Three-state model of the E⊗e Jahn–Teller centre: the factor r and the nonlinear strain splitting

1. Premises and conventions

An orbital doublet at a cubic site, coupled to a doublet of vibrations, can be trapped in three equivalent tetragonal distortions. We derive the three lowest vibronic levels of such a centre under tetragonal strain. The results hold under four premises.

P1. The electronic space is an E doublet with real orthonormal states |θ⟩ and |ε⟩, which transform as 2z² − x² − y² and √3(x² − y²). Spin and all other electrons are spectators.

P2. The doublet couples linearly to one pair of vibrational coordinates of the same symmetry, Qθ = ρ cos φ and Qε = ρ sin φ:

H₀ = T + ½Kρ² − w(ρ) cos 3φ − Fρ(Uθ cos φ + Uε sin φ),   (1)

Uθ = |θ⟩⟨θ| − |ε⟩⟨ε|,   Uε = −|θ⟩⟨ε| − |ε⟩⟨θ|.   (2)

Here T is the nuclear kinetic energy, K > 0 the force constant and F > 0 the coupling constant. The warping amplitude w(ρ) is positive for ρ > 0 and is taken such that the lower potential sheet has three minima.

P3. One vibronic state per well is kept: the electronic state at the bottom of the well times a nuclear function. The tunnelling splitting and the strain energy are taken to be small compared with the excitation energies of all the states that are dropped.

P4. The strain has e_xx = e_yy and no shear. It acts linearly on the electrons:

H′ = d Uθ,   d = V eθ,   eθ = e_zz − (e_xx + e_yy)/2.   (3)

V is the strain coupling constant and d the strain energy. With this sign convention the bare state |θ⟩ moves by +d and |ε⟩ by −d. A change of volume shifts all levels equally, and that shift is subtracted from every energy below.

2. The three wells

Define three electronic unit vectors:

u_z = |θ⟩,
u_x = −½|θ⟩ + (√3/2)|ε⟩,
u_y = −½|θ⟩ − (√3/2)|ε⟩.   (4)

They transform as 2z² − x² − y², 2x² − y² − z² and 2y² − z² − x², so the cubic operations permute them without change of sign. Their sum is zero, and any two have the overlap −½.

The operators U_k = 2|u_k⟩⟨u_k| − 1, with k = z, x, y, are permuted in the same way. The relations Uθ = U_z and Uε = (U_x − U_y)/√3 have the same form as |θ⟩ = u_z and |ε⟩ = (u_x − u_y)/√3. Hence (Uθ, Uε) transforms like (Qθ, Qε), and the coupling in (1) has cubic symmetry.

The matrix Uθ cos φ + Uε sin φ has the eigenvalues ±1. The two potential sheets are therefore ½Kρ² − w cos 3φ ∓ Fρ, and they meet in a conical intersection at ρ = 0. The lower sheet belongs to the eigenvalue +1, with eigenvector

ψ(φ) = cos(φ/2)|θ⟩ − sin(φ/2)|ε⟩.   (5)

Its minima lie where cos 3φ = 1, at φ = 0, 2π/3 and 4π/3. There ψ equals u_z, −u_x and u_y. Choosing the phases so that all three wells are treated alike, we write the states of P3 as

|k⟩ = u_k χ_k.

The χ_k are real, normalised nuclear functions centred on the wells and permuted like the u_k. Any two of them have the same overlap γ, which we take in the range 0 ≤ γ < 1. Multiplying the electronic and nuclear overlaps gives ⟨j|k⟩ = −γ/2 for j ≠ k.

3. The tunnelling levels

The three well states combine into a totally symmetric singlet and a doublet. Normalised with the overlap just found, these are

|A⟩ = (|z⟩ + |x⟩ + |y⟩)/√[3(1 − γ)],
|Eθ⟩ = (2|z⟩ − |x⟩ − |y⟩)/√[3(2 + γ)],
|Eε⟩ = (|x⟩ − |y⟩)/√(2 + γ).   (6)

By symmetry H₀ has one diagonal element h₀ and one off-diagonal element h₁ between well states. It is diagonal in the basis (6), with the energy (h₀ + 2h₁)/(1 − γ) for the singlet and (h₀ − h₁)/(1 + γ/2) for the doublet. Their difference defines the tunnelling splitting:

3Γ = 3(h₁ + γh₀/2)/[(1 − γ)(1 + γ/2)].   (7)

We put the doublet at zero energy and the singlet at 3Γ.

For motion confined to the lower sheet, the order of the levels follows from (5). On the ray φ = π/3, midway between the wells z and x, ψ equals (u_z − u_x)/√3. Exchanging z and x leaves this ray in place and reverses the sign of ψ. A totally symmetric state must therefore have a node on this ray and on the two equivalent rays.

Cut the lowest such state along its nodes into three pieces. The pieces do not overlap and each has the energy of the singlet, so their doublet combinations are trial functions with that same energy. These have kinks on the rays and are not eigenfunctions. By the variational principle the lowest doublet lies below the singlet, and we accordingly take Γ > 0.

4. The reduction factors q and r

The reduction factors are the matrix elements of the electronic operator Uθ between vibronic states:

q = ⟨Eθ|Uθ|Eθ⟩,   r = ⟨A|Uθ|Eθ⟩.

Thus q acts within the doublet, and the off-diagonal factor r connects the doublet to the singlet.

Since Uθ does not act on the nuclei, each element between well states is an electronic element from (2) and (4) times a nuclear overlap:

⟨z|Uθ|z⟩ = 1,   ⟨x|Uθ|x⟩ = ⟨y|Uθ|y⟩ = −½,
⟨z|Uθ|x⟩ = ⟨z|Uθ|y⟩ = −γ/2,   ⟨x|Uθ|y⟩ = γ.   (8)

Inserting these in (6), with the diagonal terms written first in each numerator, gives

⟨Eθ|Uθ|Eθ⟩ = (3 + 6γ)/[3(2 + γ)],
⟨Eε|Uθ|Eε⟩ = (−1 − 2γ)/(2 + γ),
⟨A|Uθ|Eθ⟩ = (3 − 3γ)/(3√[(1 − γ)(2 + γ)]).

The element ⟨A|Uθ|A⟩ vanishes, because the diagonal and the off-diagonal elements in (8) each sum to zero. The state |Eε⟩ is odd under the exchange of x and y, whereas |A⟩, |Eθ⟩ and Uθ are even, so Uθ does not connect it to the other two. The doublet states thus have the diagonal elements +q and −q, and

q = (1 + 2γ)/(2 + γ),   r = √[(1 − γ)/(2 + γ)].   (9)

For well-separated wells, γ → 0, this becomes

q = ½,   |r| = 1/√2 = √2 q.   (10)

We write |r| because reversing the phase of |A⟩ reverses the sign of r. With the phases of (6), r is positive. To first order in the overlap, (9) gives r/q = √2(1 − 9γ/4).

5. The levels under strain

In the basis |A⟩, |Eθ⟩, |Eε⟩ the matrix of H₀ + H′ is

[ 3Γ    rd     0  ]
[ rd    qd     0  ]
[ 0     0     −qd ].   (11)

The state |Eε⟩ remains an eigenstate. The other two energies W solve (3Γ − W)(qd − W) − r²d² = 0. The three levels are therefore

W₀ = −qd,
W± = (3Γ + qd)/2 ± R,   R = √[(3Γ − qd)²/4 + r²d²].   (12)

Define a mixing angle β by cos 2β = (3Γ − qd)/(2R) and sin 2β = rd/R. The eigenvectors of the coupled block are then

|+⟩ = cos β |A⟩ + sin β |Eθ⟩,
|−⟩ = −sin β |A⟩ + cos β |Eθ⟩.   (13)

The opposite sign of the warping needs no new calculation. The electronic rotation |θ⟩ → |ε⟩, |ε⟩ → −|θ⟩ reverses both operators in (2). Combined with φ → φ + π, it preserves the linear coupling and reverses the signs of w and d. The levels for negative w are thus (12) with d replaced by −d.

6. From the dynamic doublet to static wells

From here on we use the values (10) and keep Γ as an independent parameter. The splitting of the former doublet, D = W₋ − W₀, is then

D = a − √(a² − 3Γd),   a = 3Γ/2 + 3d/4.   (14)

It has the sign of d. The lowest state is therefore |−⟩ for d < 0 and |Eε⟩ for d > 0.

For |d| ≪ 3Γ, expanding (12) to second order gives

D ≈ 2qd − r²d²/(3Γ) = d − d²/(6Γ).   (15)

The linear term is the splitting of a dynamic doublet: the bare value 2d reduced by q. The quadratic term is the repulsion of |Eθ⟩ by the singlet, and it measures r²/(3Γ).

For strong strain we return to the well states, which are orthonormal at γ = 0. There H₀ = 3Γ|A⟩⟨A| has all nine elements equal to Γ, and H′ is diagonal with the entries d, −d/2, −d/2. In the basis |z⟩ and |s⟩ = (|x⟩ + |y⟩)/√2 the coupled block reads

[ Γ + d     √2 Γ     ]
[ √2 Γ      2Γ − d/2 ].   (16)

Its eigenvalues differ by 2R = √[(3d/2 − Γ)² + 8Γ²]. The weight of the well z in its lower eigenvector |−⟩ is

P = ½[1 − (3d/2 − Γ)/(2R)].   (17)

For |d| ≫ 3Γ, second-order perturbation theory in the off-diagonal element of (16) gives the levels

d + Γ + 4Γ²/(3d) for |z⟩,
−d/2 + 2Γ − 4Γ²/(3d) for |s⟩,

while |Eε⟩ stays at −d/2. The limiting slopes 1, −½ and −½ are those of three static wells, as given by (8).

The two signs of strain lead to different ground states. Negative d lowers the single well z. The weight P grows from 2/3 at zero strain to 0.945 at d = −3Γ and tends to 1, so the centre freezes into one distortion, with D approaching 3d/2 + Γ.

Positive d lowers the wells x and y together, and the ground state remains shared equally between them. At d = 3Γ the weight P has fallen to 1/9, and D = 3Γ/2 is half of its linear value. For larger d the splitting saturates at 2Γ, the tunnelling splitting of the two remaining wells. For either sign the departure from the dynamic doublet is a smooth crossover on the scale |d| ≈ 3Γ.

7. Strength of the singlet line

Let light act on the electrons alone (the Condon approximation), and let the initial level have a totally symmetric nuclear function χ₀. Absorption then prepares a state vχ₀, where v is a vector in the electronic doublet set by the polarisation.

The overlap ⟨χ_k|χ₀⟩ is the same for all three wells. The amplitude for reaching |A⟩ is thus proportional to the overlap of v with u_z + u_x + u_y, which is zero. The singlet is dark at zero strain.

Under strain, |+⟩ and |−⟩ take their amplitudes from their |Eθ⟩ components in (13). For any v with a θ component, the upper line's share of the summed squared matrix elements of these two lines is

f = sin²β = ½[1 − (3Γ − qd)/(2R)].   (18)

At weak strain f ≈ (rd/3Γ)², so the factor r also governs the growth of the singlet line.

8. Illustration: Eu²⁺ in CaF₂ under [001] stress

We model the zero-phonon line 4f⁷ → 4f⁶5d(e) by taking the 5d(e) electron as the doublet of P1 and the 4f⁶ core as a spectator. The initial level is taken to remain unsplit, so the line positions are the levels (12), measured from the unstressed doublet line after removal of the common shift.

We assume a tunnelling splitting 3Γ = 2 meV, a coupling V = 3 eV, positive warping, and a local strain equal to the bulk strain of linear elasticity. The resulting numbers belong to this model.

For a stress σ along [001], counted positive in tension, Hooke's law for a cubic crystal reads

σ = C₁₁e_zz + 2C₁₂e_xx,   0 = C₁₂e_zz + (C₁₁ + C₁₂)e_xx.

Subtracting the second equation from the first gives σ = (C₁₁ − C₁₂)eθ, so

d = Vσ/(C₁₁ − C₁₂).   (19)

The compiled values for CaF₂ are C₁₁ = 164 GPa and C₁₂ = 44 GPa (Råsander 2015). The crossover |d| = 3Γ then falls at a stress of magnitude 80 MPa. Equations (12), (17), (18) and (19) give the following values, with σ in MPa and energies in meV.

σ        d        W₋       W₀       W₊       P        f
−200    -5.00    -4.44    2.50     3.94     0.987    0.232
−100    -2.50    -2.03    1.25     2.78     0.960    0.162
−20     -0.50    -0.30    0.25     2.05     0.800    0.023
20       0.50     0.18     -0.25    2.07     0.478    0.036
100      2.50     -0.18    -1.25    3.43     0.073    0.396
200      5.00     -1.29    -2.50    5.79     0.018    0.535

At σ = 20 MPa the doublet splitting is D = 0.431 meV, compared with 0.500 meV from the linear term and 0.438 meV from (15). At σ = −200 MPa the lowest state has the weight 0.987 in the single well z.

At σ = 200 MPa an isolated doublet would be split by 5 meV. The three-state model gives 1.21 meV, below the limit 2Γ = 1.33 meV, and the line that was dark at zero stress carries the share f = 0.535.

Over what range of stress does the centre behave as an isolated doublet? The plot shows the three levels (12) against σ for 3Γ = 2 meV and V = 3 eV, together with the line +qd that W₋ would follow without the singlet. W₋ keeps to this line only well below the crossover at |σ| = 80 MPa: under stronger compression it falls more steeply as the centre freezes into the well z, while under tension it turns over and becomes nearly parallel to W₀, less than 2Γ above it.

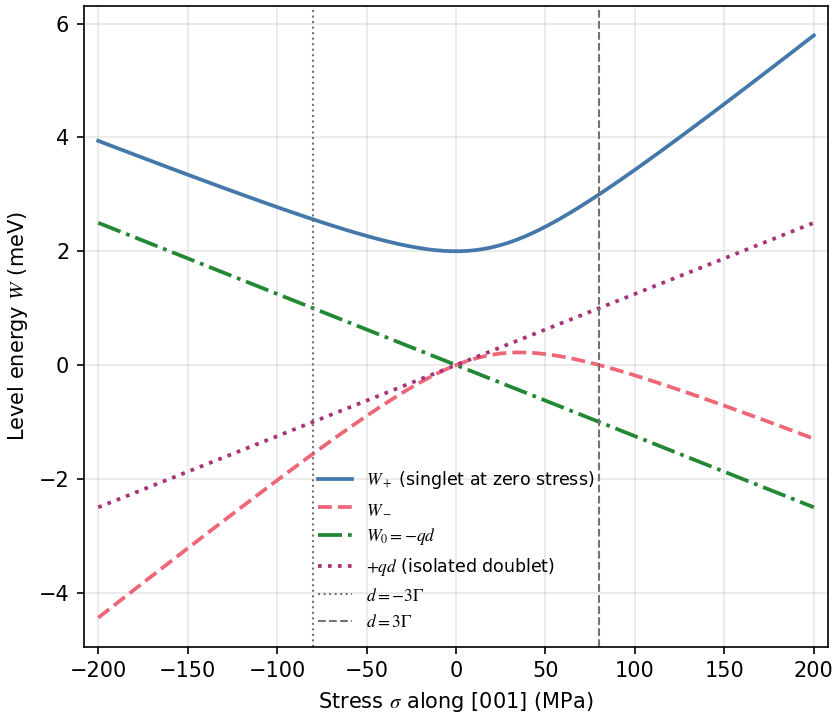

